A model processor die leaks $P = 20\,e^{0.02\,\theta}$ watts, where $\theta$ is its temperature rise above ambient in kelvin. The heat passes through a sink to the air.

**1. In panel (c), start C has a much hotter die than start B. Why is C the one that recovers?**

Count the heat stored above ambient, using the heat capacities in panel (a). C holds $10\times100+190\times40=8600$ J, while B holds $200\times67=13\,400$ J. C's hot die is a small store on a cool sink, and it can empty into that sink within seconds.

**2. Die and sink start equally hot. How hot may they be and still recover?**

In panel (b), follow the grey dotted line up to the black one. The limit is their crossing, nearly 20 K below the die temperature at the diamond. The diamond is a steady state, so its sink must be cooler than its die for heat to flow. An equal start at the diamond's die temperature would have far too hot a sink.

A start exactly on the black line would drift to the diamond and stay. The slightest push off the line grows, towards recovery on the left or runaway on the right. That is what "unstable" looks like with two temperatures.

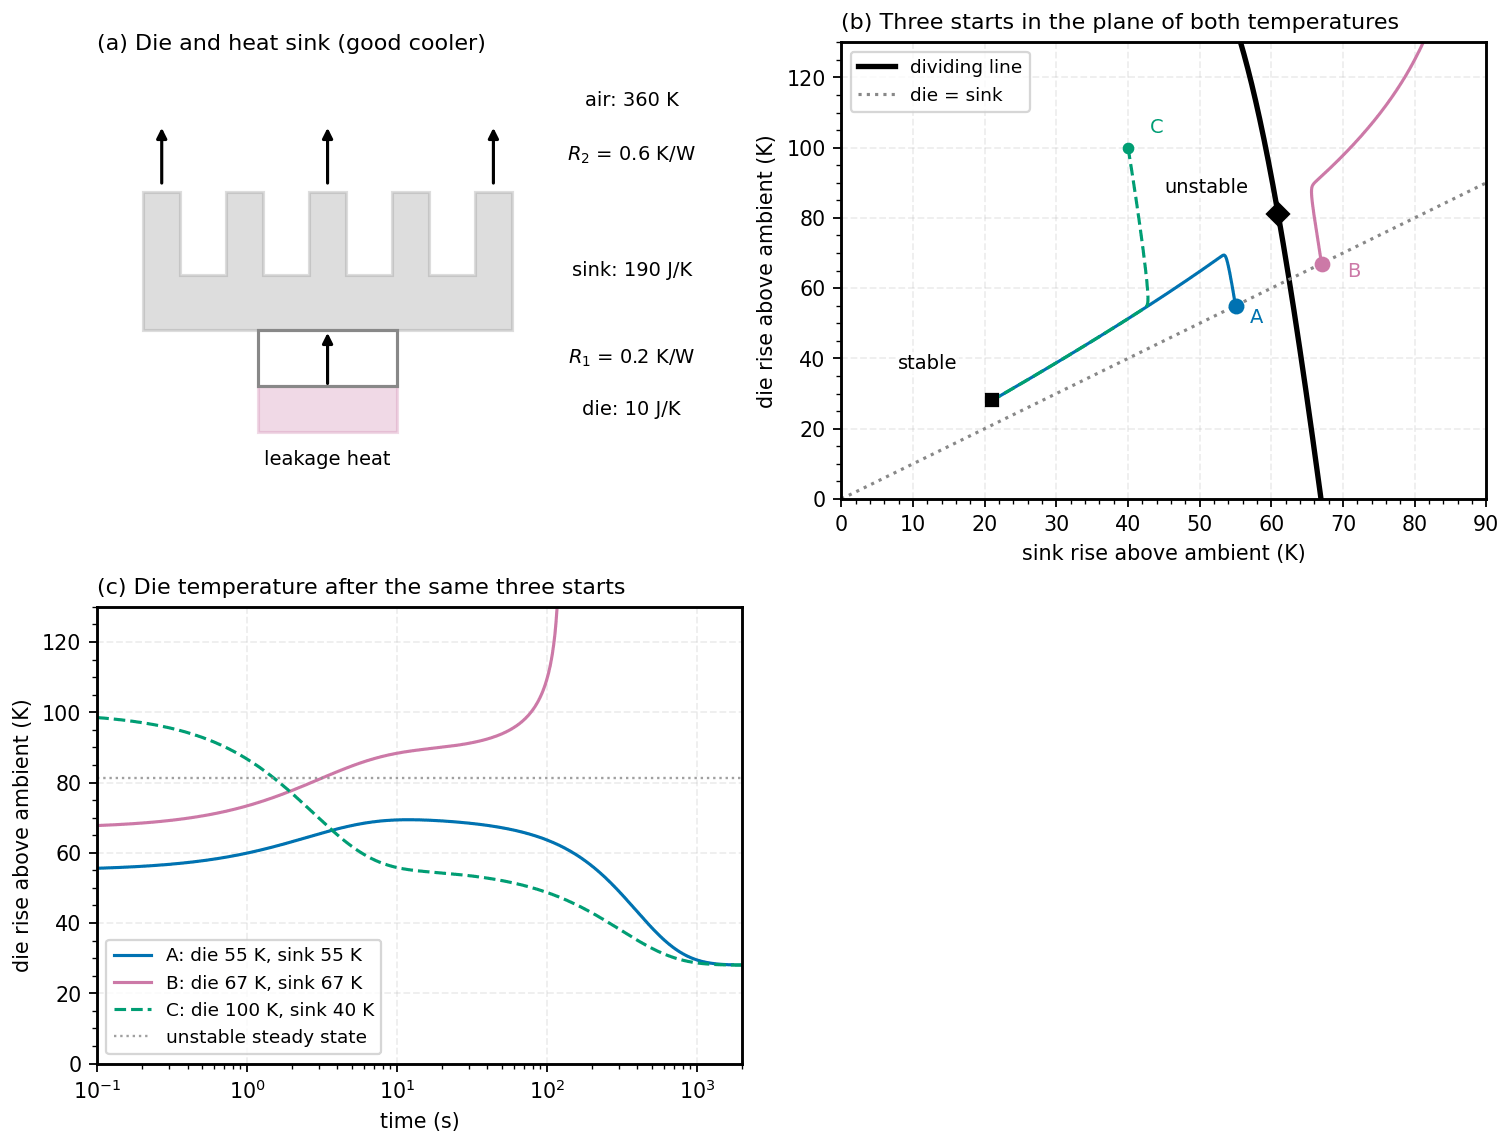

**3. Paths A and B both climb at first, then bend sharply. What decides where they go next?**

At the start no heat crosses between die and sink, because they are equally hot, so leakage warms the die. By the bend, the die passes on nearly all the heat it makes, and the slow sink takes control.

At A's bend the die is about 16 K hotter than the sink, so $16/0.2=80$ W enters the sink. The sink, about 53.5 K above ambient, loses $53.5/0.6\approx89$ W. It cools, and the die follows it down.

Repeat the reading just after B's bend: now the inflow wins, by roughly 10 W. The sink warms, the die leaks more, and the path turns upwards for good.

**4. The sink's heat capacity is 19 times the die's. Does 1 K of sink temperature therefore count as much as 19 K of die temperature?**

The slope of the black line gives the exchange rate. Between die rises of 60 K and 100 K, the line shifts by about 3.5 K along the sink axis, so 1 K of sink is worth only about $40/3.5\approx11$ K of die.

A joule in the die must therefore count for more than a joule in the sink. Near the diamond, leakage is about 102 W and grows by $0.02\times102\approx2$ W per kelvin. Each extra kelvin in the die also sends $1/0.2=5$ W more into the sink. Of those 5 W, 2 W are newly made and only 3 W come from storage. Each stored joule thus delivers about $5/3$ J, and the exchange rate falls to $19\times3/5\approx11$, as the line shows.